Streaming potential in an oxidised-silicon slit: ζ and wall conductance from two gaps

TASK
Two wafers with the same oxide surface face each other across a gap h filled with 0.1 mM KCl in water. From the voltage per pressure drop at two gaps, find the zeta potential ζ and the surface conductance Kₛ of each wall. Then predict an electro-osmosis reading at a third gap.

DATA
The readings were made for this exercise and rounded as data are. Errors are independent relative standard deviations.

• Temperature: 298 K
• Bulk conductivity: K = 1.50 mS/m, error s_K = 1 %
• Narrow gap: h₁ = 5 µm, S₁ = −30.1 mV/kPa
• Wide gap: h₂ = 50 µm, S₂ = −40.2 mV/kPa
• Error of each S: s_S = 1 %
• Error of each gap: s_h = 1 %
• Third gap: h₃ = 10 µm, (Q/I) at Δp = 0 is 35.5 cm³/C, error s_Q = 2 %

The model liquid has an assumed relative permittivity of 80 and an assumed viscosity η = 0.9 mPa s. Its permittivity ε is the relative value times ε₀.

CONVENTIONS AND PREMISES
The slit has length L and width w, with w and L much larger than h. The coordinate y runs across the gap from the mid-plane. Volume flow Q and current I count as positive from inlet to outlet. Both differences are inlet minus outlet:

Δp = p_in − p_out,  ΔV = V_in − V_out,  S = (ΔV/Δp) at I = 0.

Flow is steady and laminar without slip. Both reservoirs hold the same solution, and the oxide passes no current. The double-layer potential ψ(y) is measured from the neutral solution and equals ζ at both walls. ε and η are uniform, and K, Kₛ and ζ are the same at all gaps.

STEP 1: STREAMING CURRENT
The pressure drop drives the velocity

u = Δp (h²/4 − y²)/(2ηL).

Poisson's equation gives the charge density ρ = −ε ψ″. Integrate ρu over the gap by parts twice. The first boundary term vanishes because u = 0 at the walls; the second contains ψ = ζ. With ψₘ the mean of ψ across the gap,

I_stream = −(εwh/(ηL)) (ζ − ψₘ) Δp.

A negative ζ leaves positive charge in the liquid, which the flow carries towards the outlet.

STEP 2: ELECTRO-OSMOSIS
Now set Δp = 0 and apply the field ΔV/L. The force balance ηu″ = −ρΔV/L = εψ″ΔV/L, with u = 0 at the walls, gives

u = ε(ψ − ζ)ΔV/(ηL),
Q = −(εwh/(ηL)) (ζ − ψₘ) ΔV.

The coefficient is that of Step 1. This is Onsager symmetry, here obtained by direct calculation:

(I/Δp) at ΔV = 0 equals (Q/ΔV) at Δp = 0.

Call this common coefficient M.

STEP 3: BACK CONDUCTION AND SAXÉN'S RELATION
The conductance at Δp = 0 defines Kₛ:

G = (I/ΔV) at Δp = 0 = w(Kh + 2Kₛ)/L.

Kₛ thus includes the charge carried by electro-osmotic flow. In general I = MΔp + GΔV. Setting I = 0 gives S = −M/G, while Δp = 0 gives Q/I = M/G. Hence

(ΔV/Δp) at I = 0 equals −(Q/I) at Δp = 0.

The magnitudes agree; the minus sign belongs to the conventions above. The units agree too, since 1 mV/kPa = 1 cm³/C.

For a double layer thin compared with h, drop ψₘ against ζ:

S = εζ / [η(K + 2Kₛ/h)].

STEP 4: INVERSION
The product S(K + 2Kₛ/h) is the same at both gaps. Write r = S₂/S₁ and m = h₁/h₂. Equating the two products and solving gives

Kₛ = (Kh₁/2) (r − 1)/(1 − mr),
ζ = (ηKS₂/ε) (1 − m)/(1 − mr).

Kₛ is positive for 1 < r < 1/m. Here r = 1.34 and 1/m = 10.0, so the condition is met. The results are

Kₛ = 1.45 nS,  ζ = -79.6 mV.

Setting Kₛ = 0 at the narrow gap would have given ηKS₁/ε = -57.4 mV. Ignoring wall conduction makes ζ too small in magnitude.

STEP 5: HOW DATA ERRORS CARRY THROUGH
Differentiate the logarithms of the two results. Define

A = r(1 − m)/[(r − 1)(1 − mr)],  B = mr/(1 − mr).

To first order,

δKₛ/Kₛ = δK/K + A(δS₂/S₂ − δS₁/S₁),
δζ/ζ = δK/K + (1 + B) δS₂/S₂ − B δS₁/S₁.

Gap errors need no new coefficients. A relative increase of hᵢ lowers K + 2Kₛ/hᵢ by the fraction

qᵢ = 2Kₛ/(Khᵢ + 2Kₛ)

of that increase, which acts like an equal relative decrease of Sᵢ. Each slope therefore has the effective error eᵢ, with eᵢ² = s_S² + qᵢ²s_h². Independent errors add in squares:

(σ_Kₛ/Kₛ)² = s_K² + A²(e₁² + e₂²),
(σ_ζ/ζ)² = s_K² + (1 + B)²e₂² + B²e₁².

With A = 4.13 and B = 0.154, the relative errors are 6.0 % for Kₛ and 1.5 % for ζ:

Kₛ = 1.45 ± 0.09 nS,
ζ = -79.6 ± 1.2 mV.

Kₛ is the less certain because it rests on the difference r − 1. These errors hold ε and η at their assumed values. A relative error in η/ε passes unchanged into ζ and leaves Kₛ alone.

STEP 6: BOUND ON THE DROPPED TERM
Let f = ψₘ/ζ. For a Poisson–Boltzmann double layer, φ = e|ψ|/(k_BT) obeys φ″ = sinh φ/λ², where λ² = εk_BT/(2ne²) and n is the number density of KCl units. This gives λ = 30.7 nm.

Since sinh φ ≥ φ for φ ≥ 0, compare φ with the solution of φ″ = φ/λ² having the same wall values. Their difference d = φ − φ_lin satisfies d″ ≥ d/λ² and vanishes at the walls. It can't have a positive maximum, so φ ≤ φ_lin. Averaging gives

0 ≤ f ≤ (2λ/h) tanh(h/2λ) < 2λ/h.

Keeping ψₘ multiplies each S by 1 − f. To first order, the thin-layer inversion then shifts Kₛ by the fraction A(f₁ − f₂), at most 2Aλ/h₁ = 5.1 %. The shift of ζ is Bf₁ − (1 + B)f₂, at most 2Bλ/h₁ = 0.19 % in magnitude. Both bounds lie below the errors of Step 5.

STEP 7: THE SAXÉN CHECK
By Step 3, 1/S is linear in 1/h. The third gap therefore has

1/S₃ = t/S₁ + (1 − t)/S₂,  t = (1/h₃ − 1/h₂)/(1/h₁ − 1/h₂).

This prediction needs neither ε nor η. It gives S₃ = −35.0 mV/kPa, so Saxén's relation predicts Q/I = 35.0 cm³/C.

With P = tS₃/S₁, the slope errors enter S₃ with weights P and 1 − P. The relative error of the comparison is

√[P²e₁² + (1 − P)²e₂² + s_Q² + q₃²s_h²] = 2.1 %.

The reading differs from the prediction by 1.5 %, which is within this error. The electro-osmosis reading agrees with the two streaming-potential readings.

Does one pair of ζ and Kₛ describe the readings at all three gaps? The plot shows −S from the thin-layer formula against h, with ζ = -79.6 mV, Kₛ = 1.45 nS, K = 1.50 mS/m and the assumed ε and η held fixed, together with the level for the same ζ without wall conduction. The curve passes through the two streaming-potential readings by construction, the electro-osmosis reading lies just above it, and the curve falls further below the level as the gap narrows.

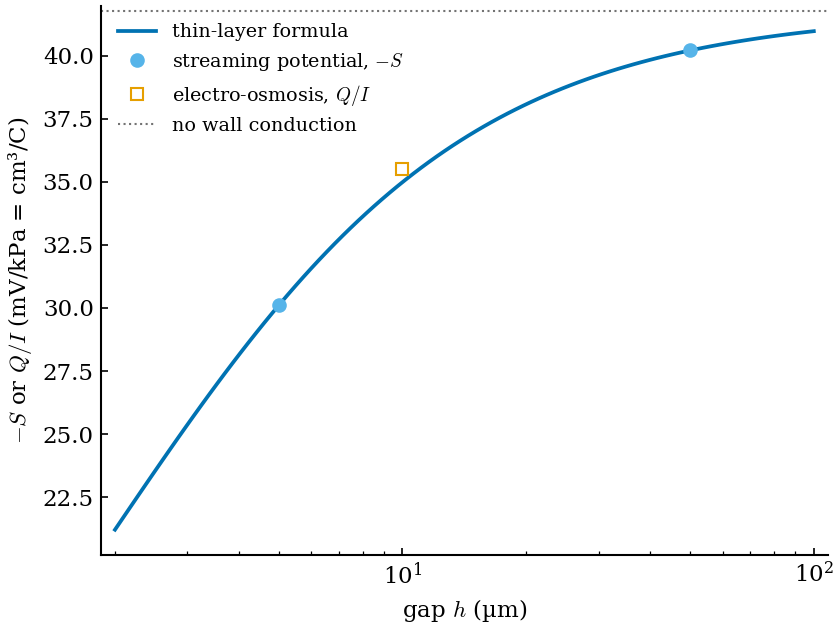

